# Dielectric loss and the position of the saddle

A dipole that hops between two orientations sits in a double well. Suppose its surroundings lower one well relative to the other by an energy $D$. This alone does not fix the kinetics, because the saddle may move too. Two limiting cases are useful: the barrier seen from the lower well keeps its original height, so that escape from the upper well becomes easier; or the barrier seen from the upper well keeps its height, so that escape from the lower well becomes harder. The figure compares both with equal wells, in a classical rate model of identical, randomly oriented groups at 300 K. The equal-well barrier is 0.40 eV and the attempt frequency $10^{13}\ \mathrm{s^{-1}}$.

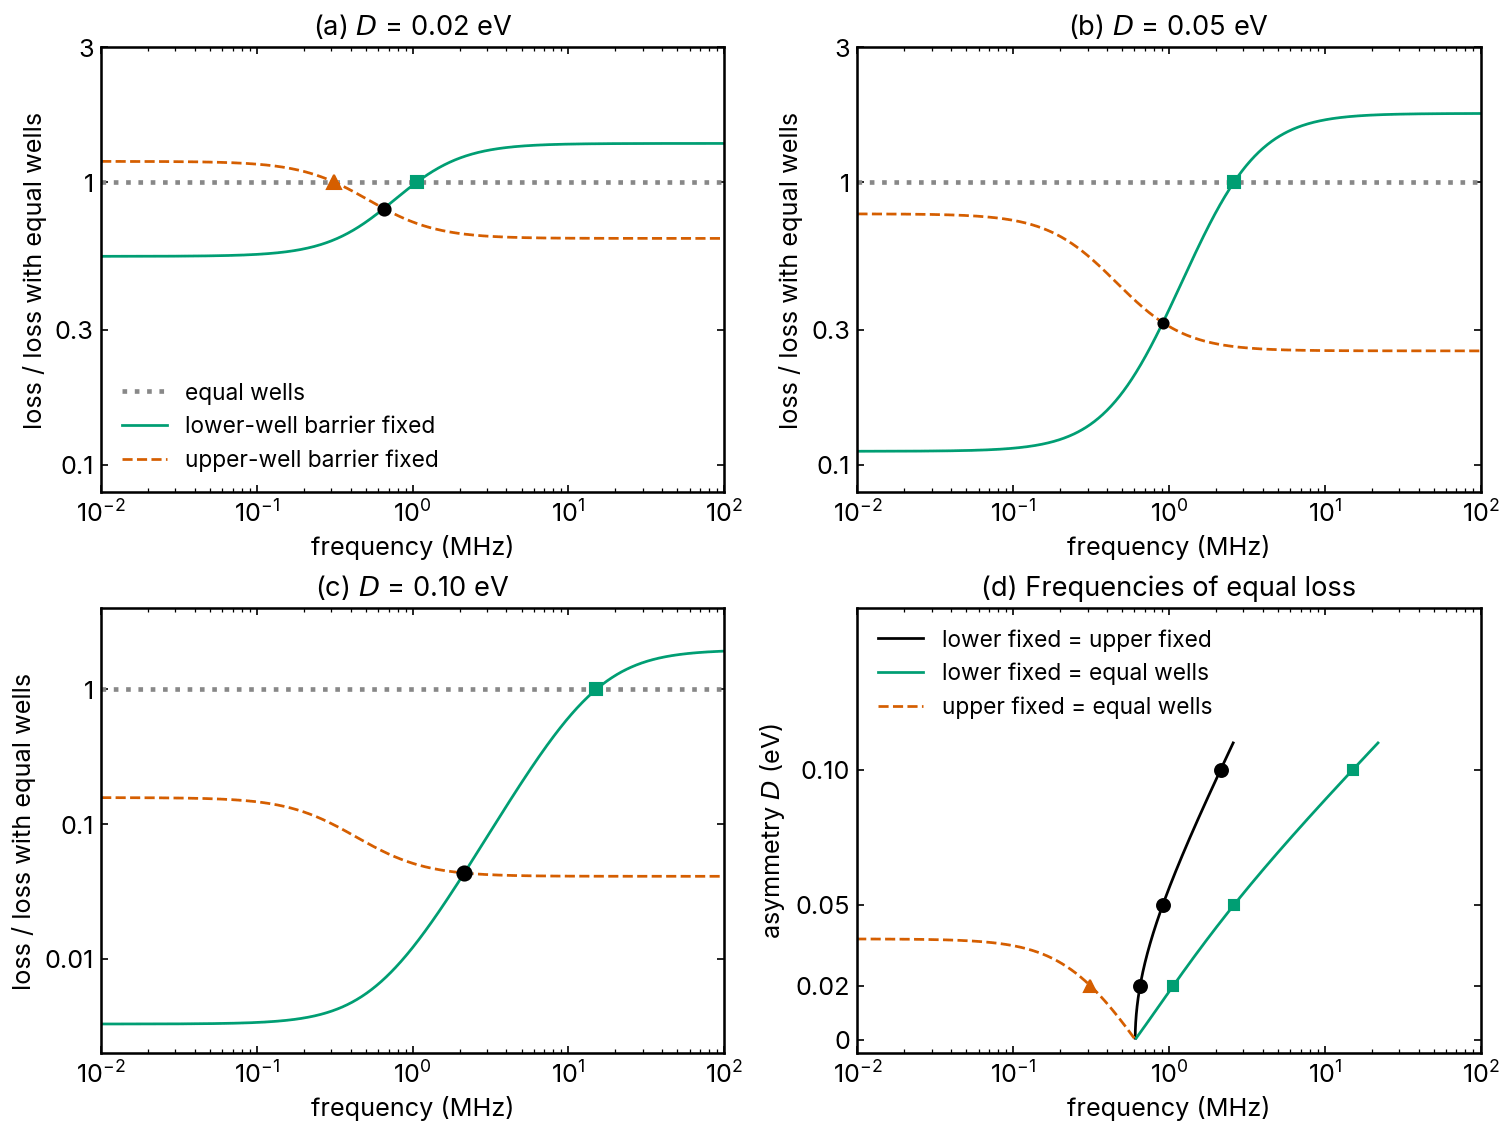

Each curve in panels (a) to (c) runs between two plateaus, and these separate equilibrium from kinetics. Let $s$ be the strength of the relaxation and $r$ its rate, both relative to equal wells. Far below the loss peaks the loss ratio is $s/r$; far above them it is $sr$. The product of the plateaus is therefore $s^2$, and their quotient, right over left, is $r^2$.

Take the solid teal curve in (b). Its plateaus lie near 0.11 and 1.75, so

$$s\approx\sqrt{0.11\times1.75}\approx0.44,\qquad r\approx\sqrt{1.75/0.11}\approx4.0 .$$

Repeat this with the dashed orange curve. The value of $r$ is now below 1, but $s$ comes out the same. It must: the strength depends on the equilibrium populations, which know about $D$ but not about the saddle. On the logarithmic axis, the two curves have their plateaus centred on a common height.

**Where each case gives the most loss.** If the loss is the signal to be detected, panel (a) gives each of the three cases its own band. The fixed upper-well barrier wins to the left of the triangle, equal wells win between the triangle and the square, and the fixed lower-well barrier wins to the right of the square. Slow relaxation helps at low frequency and fast relaxation at high frequency, and in the outer bands this outweighs the reduced strength.

The two outer bands do not fare alike as $D$ grows. With the upper-well barrier fixed, escape from the upper well continues at its old rate, so the total relaxation rate can never fall below half its equal-well value. Slowing can thus raise the low-frequency loss by at most a factor of 2, while $s=1/\cosh^2(D/2kT)$ keeps shrinking. Panel (d) shows where this contest is lost: find the height at which the dashed orange curve levels off at its left end. For larger $D$, the fixed upper-well barrier gives less loss than equal wells at every frequency.

With the lower-well barrier fixed, $r=(1+e^{D/kT})/2$ has no such bound within the model, and the high-frequency ratio is

$$sr=\frac{2}{1+e^{-D/kT}} .$$

This exceeds 1 for any positive $D$ and approaches 2. The teal band therefore survives, although the squares show it retreating to higher frequencies.

**Where each case gives the least loss.** For an insulating film the order of merit is reversed, and only two cases compete. The black circle marks the highest point of the lower envelope of the teal and orange curves, and it lies below the dotted line in all three panels. One of the two asymmetric cases therefore always beats equal wells: the fixed lower-well barrier to the left of the circle, the fixed upper-well barrier to the right.

Since the two cases have equal strength, their losses cross at the geometric mean of their peak frequencies. This mean is $f_0\cosh(D/2kT)$, where $f_0$ is the equal-well peak frequency, found in (d) where the three curves meet at the bottom. The crossing thus moves to higher frequency as $D$ grows, and the better choice at a given working frequency can change. Follow the vertical line at 1 MHz upward in (d). Below its intersection with the black curve, the fixed upper-well barrier gives the least loss; above it, the fixed lower-well barrier does.